\section*{Conservation of line-width variance between roughness and segment-to-segment variation}

\subsection*{1. Premises and definitions}

A fin runs along the $x$ axis and has the local width $w(x)$. A gate covers a segment of the fin, and the length of that segment along the fin is $W$. Thus the capital $W$ is the gate length, while the lower-case $w$ is measured across the fin. The width is a real random process: each line is one realization, and the expectation $\mathrm{E}[\cdot]$ is the average over the ensemble of lines. Three premises are used, and none of them prescribes a form for the probability distribution of the width.

\paragraph{Premise 1 (stationarity).} The mean width $\mu=\mathrm{E}[w(x)]$ does not depend on $x$. The deviation $\delta(x)=w(x)-\mu$ has a covariance
\begin{equation}\label{eq:cov}
C(s)=\mathrm{E}[\delta(x)\,\delta(x+s)], \qquad C(0)=\sigma^2,
\end{equation}
that depends on the separation $s$ and not on $x$. The point variance $\sigma^2$ is finite and positive, and $C$ is continuous. The process is jointly measurable in position and realization, so that its integrals along the line are random variables.

\paragraph{Premise 2 (loss of correlation).} The covariance $C(s)$ tends to zero as $|s|$ tends to infinity.

\paragraph{Premise 3 (placement).} The position and the length of a segment are fixed independently of the realization. By Premise 1 the expectations below do not depend on that position, so we take the segment to be $0\le x\le W$.

\medskip
Shifting $x$ by $-s$ in \eqref{eq:cov} shows that $C(-s)=C(s)$. The Cauchy--Schwarz inequality gives $\mathrm{E}|\delta(x)\delta(y)|\le\sigma^2$, and hence $|C(s)|\le\sigma^2$. The same bound makes products of two deviations absolutely integrable over any bounded range of positions. Fubini's theorem therefore allows the expectation to be exchanged with each integral over a segment.

On one segment of one line, define the segment mean and the variance about that mean:
\begin{equation}\label{eq:mv}
m_W=\frac1W\int_0^W w(x)\,dx, \qquad
v_W=\frac1W\int_0^W [w(x)-m_W]^2\,dx .
\end{equation}
The mean is the one quantity subtracted in $v_W$; a tilt of the width along the segment counts as roughness. Both $m_W$ and $v_W$ change from line to line. Their ensemble statistics define
\begin{equation}\label{eq:RB}
R(W)=\mathrm{E}[v_W], \qquad B(W)=\mathrm{Var}(m_W).
\end{equation}
We call $R$ the inside variance, which measures the roughness within a gate, and $B$ the between variance, which measures the variation of mean width from gate to gate. The infinite-line variance is defined as the limit of $R(W)$ for $W\to\infty$. The existence of this limit is proved in Section 6.

\subsection*{2. Splitting the squared deviation on one segment}

\paragraph{Predict.} Take one realization and any reference width $c$ that does not depend on $x$. Write $w-c=(w-m_W)+(m_W-c)$, square it, and average over the segment. Three terms appear. Which of them vanishes, and does the reason involve any statistics?

\paragraph{Answer.} The difference $m_W-c$ is constant along the segment and can be taken outside the integrals:
\begin{equation}\label{eq:expand}
\begin{aligned}
\frac1W\int_0^W (w-c)^2\,dx
&=\frac1W\int_0^W (w-m_W)^2\,dx+(m_W-c)^2\\
&\quad+\frac{2(m_W-c)}{W}\int_0^W (w-m_W)\,dx .
\end{aligned}
\end{equation}
The last integral equals $Wm_W-Wm_W=0$ by the definition of the segment mean. The cross term therefore vanishes, and the first term on the right is $v_W$. This leaves
\begin{equation}\label{eq:split}
\frac1W\int_0^W [w(x)-c]^2\,dx=v_W+(m_W-c)^2 .
\end{equation}
No expectation has been taken. Equation \eqref{eq:split} holds for each square-integrable width profile separately, and $c$ may even differ from one profile to the next.

\subsection*{3. Taking the expectation}

\paragraph{Predict.} Which choice of $c$ turns the expectation of the last term in \eqref{eq:split} into $B(W)$? With that choice, how does the expectation of the left side depend on $W$?

\paragraph{Answer.} A variance is taken about the expected value, so we first need the expected segment mean:
\begin{equation}
\mathrm{E}[m_W]=\frac1W\int_0^W \mathrm{E}[w(x)]\,dx=\mu .
\end{equation}
The choice is thus $c=\mu$, for which $\mathrm{E}[(m_W-\mu)^2]=B(W)$. On the left side of \eqref{eq:split}, stationarity gives every point of the segment the same expected squared deviation:
\begin{equation}
\mathrm{E}\left[\frac1W\int_0^W \delta(x)^2\,dx\right]
=\frac1W\int_0^W \sigma^2\,dx=\sigma^2 .
\end{equation}
The length has cancelled. Equating the expectations of the two sides of \eqref{eq:split} gives, for every $W>0$,
\begin{equation}\label{eq:sum}
R(W)+B(W)=\sigma^2 .
\end{equation}
This step used Premises 1 and 3. Because both terms are non-negative, each lies between zero and $\sigma^2$. The quantities that add are variances: the standard deviations $\sqrt R$ and $\sqrt B$ obey $(\sqrt R+\sqrt B)^2=\sigma^2+2\sqrt{RB}$, so their sum exceeds $\sigma$ whenever both are positive.

\subsection*{4. The between variance from the covariance}

\paragraph{Predict.} The square of an integral is a double integral over pairs of points. Among the pairs in a segment, are small and large separations equally frequent? What weight should multiply $C(s)$ in $B(W)$?

\paragraph{Answer.} The deviation $m_W-\mu$ is the segment average of $\delta$. Squaring it and taking the expectation inside the integrals gives
\begin{equation}\label{eq:double}
B(W)=\frac1{W^2}\int_0^W\!\!\int_0^W C(x-y)\,dx\,dy .
\end{equation}
For any continuous even function $G$, the triangles $x>y$ and $x<y$ contribute equally to the integral of $G(x-y)$ over the square. In the first triangle use $s=x-y$ and $y$ as variables; the Jacobian is 1. At fixed $s$, the variable $y$ runs from 0 to $W-s$, and the integrand does not depend on it. Hence
\begin{equation}\label{eq:reduce}
\begin{aligned}
\frac1{W^2}\int_0^W\!\!\int_0^W G(x-y)\,dx\,dy
&=\frac2{W^2}\int_0^W (W-s)\,G(s)\,ds\\
&=2\int_0^1 (1-t)\,G(Wt)\,dt ,
\end{aligned}
\end{equation}
where the last step substitutes $s=Wt$. With $G=C$ this becomes
\begin{equation}\label{eq:B}
B(W)=2\int_0^1 (1-t)\,C(Wt)\,dt .
\end{equation}
The weight $2(1-t)$ is triangular: it is largest at zero separation and falls to zero at the full segment length. Its integral from 0 to 1 equals 1. The between variance is therefore a weighted average of the covariance over the separations that fit inside the segment.

\subsection*{5. The inside variance from pairs of points}

\paragraph{Predict.} Adding a constant to the width profile leaves $v_W$ unchanged. This suggests writing $v_W$ in terms of the differences $w(x)-w(y)$. What function will then take the place of $C$ in \eqref{eq:B}?

\paragraph{Answer.} Put $r(x)=w(x)-m_W$, whose integral over the segment is zero. Since $w(x)-w(y)=r(x)-r(y)$, expanding the square gives
\begin{equation}
\begin{aligned}
\int_0^W\!\!\int_0^W [w(x)-w(y)]^2\,dx\,dy
&=2W\int_0^W r^2\,dx-2\left(\int_0^W r\,dx\right)^2\\
&=2W^2v_W .
\end{aligned}
\end{equation}
The mean $\mu$ cancels from a difference of widths, so \eqref{eq:cov} yields
\begin{equation}
\mathrm{E}\big[(w(x)-w(y))^2\big]=2\,[\sigma^2-C(x-y)] .
\end{equation}
Take the expectation of the double integral, divide by $2W^2$, and apply \eqref{eq:reduce} with $G=\sigma^2-C$. The result is
\begin{equation}\label{eq:R}
R(W)=2\int_0^1 (1-t)\,[\sigma^2-C(Wt)]\,dt .
\end{equation}
This formula was obtained without using \eqref{eq:sum}. When it is added to \eqref{eq:B}, the covariance cancels under the integral and the normalized weight leaves $\sigma^2$, which proves \eqref{eq:sum} a second time. At each separation, the part $C$ of the point variance that two points share goes into $B$, and the remainder $\sigma^2-C$ goes into $R$.

\subsection*{6. Short segments, long segments and the infinite line}

\paragraph{Predict.} Where does the variance reside when the segment shrinks to a point, and where when it grows without bound? Which of these two limits needs Premise 2?

\paragraph{Answer.} The integrand of \eqref{eq:B} is bounded in magnitude by $\sigma^2(1-t)$ for all $W$, so the dominated convergence theorem allows both limits to be taken under the integral. As $W\to0$, continuity gives $C(Wt)\to\sigma^2$. As $W\to\infty$, Premise 2 gives $C(Wt)\to0$ for each $t>0$. Together with \eqref{eq:sum}, these give
\begin{equation}\label{eq:limits}
\begin{aligned}
W\to0:&\quad B\to\sigma^2, \quad R\to0,\\
W\to\infty:&\quad B\to0, \quad R\to\sigma^2 .
\end{aligned}
\end{equation}
The infinite-line variance, written $\sigma_\infty^2$, therefore exists and equals the point variance. Substitution in \eqref{eq:sum} gives the conservation law, valid under Premises 1 to 3 for every $W>0$:
\begin{equation}\label{eq:law}
\boxed{\;\mathrm{E}[v_W]+\mathrm{Var}(m_W)=\sigma_\infty^2\;}
\end{equation}
Writing it for two lengths $W_1$ and $W_2$ and subtracting gives
\begin{equation}\label{eq:transfer}
R(W_2)-R(W_1)=B(W_1)-B(W_2).
\end{equation}
Any inside variance lost on going from $W_2$ to a shorter length $W_1$ is gained, in the same amount, by the variance between segments. Roughness missing from short gates thus reappears as variation between gates.

\paragraph{Predict.} Add to each line a random width offset that is constant along that line, independent of $w$, and of zero mean and variance $\sigma_0^2>0$. Does \eqref{eq:sum} survive? Does \eqref{eq:law}?

\paragraph{Answer.} The new covariance is $C(s)+\sigma_0^2$, which meets Premise 1 and violates Premise 2. The offset cancels from $w-m_W$, so $R$ and its limit $\sigma^2$ are unchanged. It shifts each segment mean, so $B$ increases by $\sigma_0^2$. The sum $R+B$ equals the new point variance $\sigma^2+\sigma_0^2$, as \eqref{eq:sum} requires, but exceeds the infinite-line variance by $\sigma_0^2$. Stationarity by itself is therefore not sufficient for \eqref{eq:law}.

\subsection*{7. How each wavelength is shared}

\paragraph{Predict.} Let the width deviation be a sinusoid. Does it contribute mainly to $R$ or to $B$ when its wavelength is much longer than $W$? What happens when one full wavelength fits into the segment?

\paragraph{Answer.} Take $\delta(x)=\sqrt2\,\sigma\cos(kx+\phi)$, with angular wavenumber $k$ and a phase $\phi$ distributed uniformly over a full period. Its covariance is $\sigma^2\cos ks$, so Premise 1 holds and \eqref{eq:sum} applies. Integration over the segment gives
\begin{equation}
m_W-\mu=\sqrt2\,\sigma\,\frac{\sin(kW/2)}{kW/2}\,\cos(\phi+kW/2).
\end{equation}
The squared cosine has the phase average $1/2$. Hence
\begin{equation}\label{eq:H}
B=\sigma^2H(kW), \qquad
H(z)=\left[\frac{\sin(z/2)}{z/2}\right]^2, \qquad H(0)=1,
\end{equation}
and $R=\sigma^2[1-H(kW)]$. For small $z$, expansion of the sine gives $H=1-z^2/12+O(z^4)$, so a long wave goes mainly into $B$. For large $z$, the bound $H\le4/z^2$ shows that a short wave goes mainly into $R$. When one wavelength fits, $H(2\pi)=0$ and the whole variance lies inside the segment. At one and a half wavelengths, $H(3\pi)=4/(9\pi^2)$ is positive again. The constancy of the sum in \eqref{eq:sum} therefore does not imply that either term is monotonic in $W$.

To extend this to a continuous spectrum, return to Premises 1 to 3 and assume in addition that $C$ is absolutely integrable. Define the two-sided power spectral density by
\begin{equation}\label{eq:S}
S(k)=\int_{-\infty}^{\infty} C(s)\,e^{-iks}\,ds, \qquad
C(s)=\int_{-\infty}^{\infty} S(k)\,e^{iks}\,\frac{dk}{2\pi}.
\end{equation}
By the Wiener--Khinchin theorem, $S$ is non-negative and integrable, and the second relation holds. Insert that relation into \eqref{eq:double}. The integrals over $x$ and $y$ factor into the segment average of $e^{ikx}$ and its complex conjugate, whose product is $H(kW)$. With \eqref{eq:sum}, and with $\sigma^2$ given by \eqref{eq:S} at $s=0$, we obtain
\begin{equation}\label{eq:filters}
\begin{aligned}
B(W)&=\int_{-\infty}^{\infty} S(k)\,H(kW)\,\frac{dk}{2\pi},\\
R(W)&=\int_{-\infty}^{\infty} S(k)\,[1-H(kW)]\,\frac{dk}{2\pi}.
\end{aligned}
\end{equation}
The two filters add to 1 at each wavenumber. Changing the gate length changes how the spectrum is shared between $R$ and $B$ and leaves its total fixed.

\subsection*{8. A finite number of segments}

\paragraph{Predict.} Cut a stretch of length $NW$ into $N$ adjacent segments. Add the average of their inside variances to the scatter of their means about the mean of the stretch. Is the expectation of this sum $\sigma^2$, or is something missing?

\paragraph{Answer.} Let $m_j$ and $v_j$ be the quantities \eqref{eq:mv} for segment $j$, and define
\begin{equation}
\bar m=\frac1N\sum_{j=1}^N m_j, \quad
\bar v=\frac1N\sum_{j=1}^N v_j, \quad
b_N=\frac1N\sum_{j=1}^N (m_j-\bar m)^2 .
\end{equation}
Since the segments have equal lengths and fill the stretch, $\bar m$ is the mean width of the stretch. Apply \eqref{eq:split} to each segment with $c=\bar m$ and average over $j$. The left sides combine into the variance inside the whole stretch, so $v_{NW}=\bar v+b_N$ for each realization. Stationarity gives $\mathrm{E}[\bar v]=R(W)$, and \eqref{eq:sum} applied to both lengths then gives
\begin{equation}\label{eq:finite}
\mathrm{E}[b_N]=B(W)-B(NW), \qquad
\mathrm{E}[\bar v+b_N]=\sigma^2-B(NW).
\end{equation}
The missing part is the variance of the mean of the stretch itself. By \eqref{eq:limits} it tends to zero as $N$ grows.

If the $N$ segments are taken from independent lines instead, then $\mathrm{Var}(\bar m)=B(W)/N$. The expansion used in \eqref{eq:expand}, with a sum in place of the integral, shows that the average of $(m_j-\mu)^2$ equals $b_N+(\bar m-\mu)^2$. Its expectation gives $\mathrm{E}[b_N]=(1-1/N)B(W)$. For $N\ge2$ independent segments, $\bar v+Nb_N/(N-1)$ is therefore an unbiased estimator of $\sigma^2$.

\subsection*{9. A model with exponential covariance}

Assume now the model covariance
\begin{equation}\label{eq:exp}
C(s)=\sigma^2e^{-|s|/\xi},
\end{equation}
where the correlation length $\xi$ is defined as the separation at which $C$ has fallen to $\sigma^2/e$. This function is continuous, decays to zero and is absolutely integrable. Its transform \eqref{eq:S} is $S(k)=2\sigma^2\xi/(1+k^2\xi^2)$, which is positive, so it is an admissible covariance.

\paragraph{Predict.} On what combination of $W$, $\xi$ and $\sigma$ can the fraction $B/\sigma^2$ depend? For a short segment, does $R$ grow in proportion to $W$ or to $W^2$?

\paragraph{Answer.} Inserting \eqref{eq:exp} into \eqref{eq:B} shows that the fraction is a function of the single ratio $u=W/\xi$. Integration by parts gives
\begin{equation}
\int_0^1 (1-t)\,e^{-ut}\,dt
=\frac1u-\frac1u\int_0^1 e^{-ut}\,dt
=\frac1u-\frac{1-e^{-u}}{u^2}.
\end{equation}
Consequently
\begin{equation}\label{eq:f}
B=\sigma^2f(u), \quad R=\sigma^2[1-f(u)], \quad
f(u)=\frac{2(u-1+e^{-u})}{u^2}.
\end{equation}
Expanding the exponential gives $f=1-u/3+u^2/12+O(u^3)$, while $uf(u)\to2$ for large $u$. The leading terms in the two limits are thus
\begin{equation}\label{eq:asym}
R\simeq\frac{\sigma^2W}{3\xi} \quad (W\ll\xi), \qquad
B\simeq\frac{2\sigma^2\xi}{W} \quad (W\gg\xi).
\end{equation}
In this model the inside variance of a short segment grows in proportion to $W$. To leading order it determines the ratio $\sigma^2/\xi$ and leaves $\sigma^2$ itself undetermined.

Differentiation under the integral gives
\begin{equation}
f'(u)=-2\int_0^1 t\,(1-t)\,e^{-ut}\,dt<0 .
\end{equation}
The fraction $f$ therefore falls steadily from 1 to 0, and every shortening of the gate moves variance from $R$ to $B$. The two are equal at the single root of $f(u)=1/2$, which is $u_*=2.56$. Monotonicity also makes the model invertible: from $R$ and $B$ at one length, the sum gives $\sigma^2$, and the equation $f(W/\xi)=B/(R+B)$ has one solution for $\xi$.

\subsection*{10. Numerical illustration: fin segments under a 16 nm gate}

Consider a model fin with the covariance \eqref{eq:exp} under a gate of length $W=16$ nm. The assumed parameters are a mean width $\mu=6$ nm, an infinite-line standard deviation $\sigma=0.6$ nm and a correlation length $\xi=20$ nm. All results below belong to this model.

\paragraph{Predict.} Compare $W/\xi$ with $u_*$. Does the larger part of the variance lie inside the gates or between them?

\paragraph{Answer.} The ratio is $u=0.800$, which is below $u_*$, so the larger part lies between the gates. Equation \eqref{eq:f} gives $f=0.779$, and
\begin{equation}
R=0.0795\ \mathrm{nm}^2, \qquad
B=0.2805\ \mathrm{nm}^2 .
\end{equation}
Their sum is 0.3600 nm$^2$, the infinite-line variance. The root-mean-square roughness inside a gate is $\sqrt R=0.282$ nm. The standard deviation of the mean width between gates is $\sqrt B=0.530$ nm, or 8.8\,\% of the mean fin width.

The table follows the same fin through several segment lengths, with $R$ evaluated from the integral \eqref{eq:R} and $B$ from the closed form \eqref{eq:f}. Its third row is the length $u_*\xi$ of equal shares.

\begin{center}
\begin{tabular}{rccc}
\hline
$W$ (nm) & $R$ (nm$^2$) & $B$ (nm$^2$) & $R+B$ (nm$^2$)\\
\hline
4 & 0.0228 & 0.3372 & 0.3600\\
16 & 0.0795 & 0.2805 & 0.3600\\
51.1 & 0.1800 & 0.1800 & 0.3600\\
256 & 0.3081 & 0.0519 & 0.3600\\
\hline
\end{tabular}
\end{center}

Going from 256 nm to 16 nm lowers the inside variance by 0.2286 nm$^2$ and raises the between variance by 0.2286 nm$^2$, in agreement with \eqref{eq:transfer}.

The plot below shows $R$, $B$ and their sum against the segment length $W$ on a logarithmic axis, with $\sigma=0.6$ nm and $\xi=20$ nm held fixed. As the segment grows, $R$ rises by exactly the amount that $B$ falls, so the sum stays at $\sigma^2=0.36$ nm$^2$. The two curves cross at $u_*\xi=51.1$ nm, and the 16 nm gate lies on the short side of this crossing, where most of the variance is between gates.

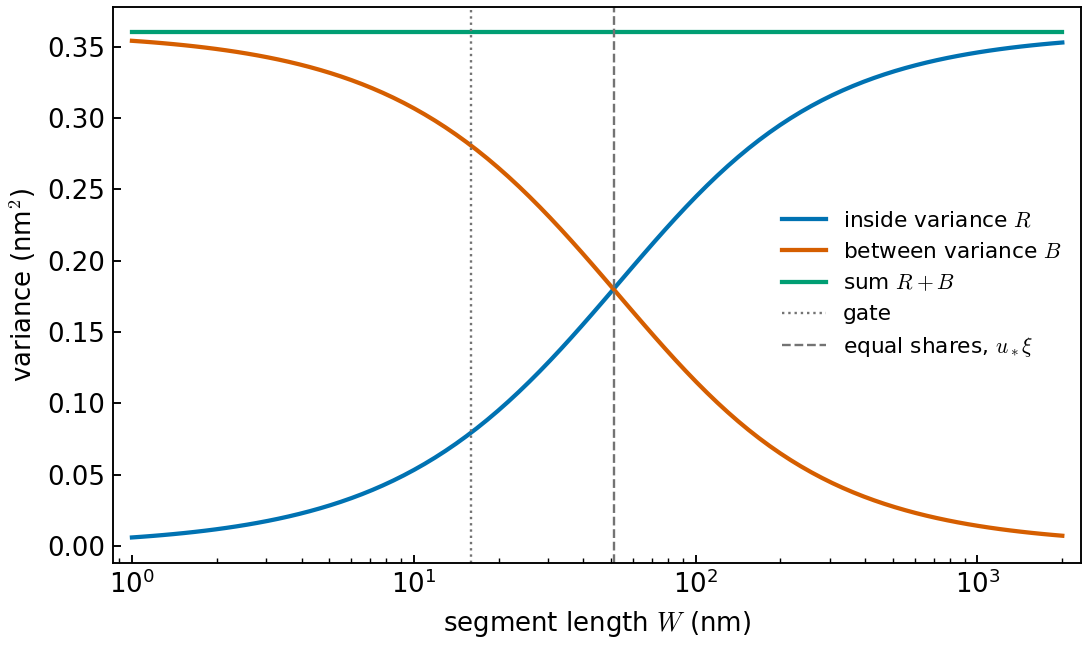

For a stretch cut into $N=20$ adjacent segments of the gate length, \eqref{eq:finite} gives an expected scatter of the means of $\mathrm{E}[b_N]=0.2383$ nm$^2$. This falls short of $B$ by the variance of the mean of the stretch, $B(NW)=0.0422$ nm$^2$.

\paragraph{Predict.} Assume that the threshold voltage of the model transistor shifts by $\Delta V=g\,(m_W-\mu)$, with an assumed constant sensitivity $g=25$ mV/nm. Which of $\sigma$, $\sqrt R$ and $\sqrt B$ sets its standard deviation from gate to gate?

\paragraph{Answer.} The shift is proportional to the deviation of the segment mean, so its variance is $g^2B$. By the conservation law \eqref{eq:law}, its standard deviation is
\begin{equation}
\sigma_V=|g|\sqrt{B}=|g|\sqrt{\sigma_\infty^2-R}=13.2\ \mathrm{mV}.
\end{equation}
Using the infinite-line value $\sigma$ in place of $\sqrt B$ would give 15 mV, which is too large because it includes roughness that averages out within the gate. Using the inside roughness $\sqrt R$ would give 7.05 mV, which is too small by a factor of 1.88. Under the 16 nm gate, 22.1\,\% of the line-width variance of the model fin appears as roughness, and the remaining 77.9\,\% appears as variation between gates.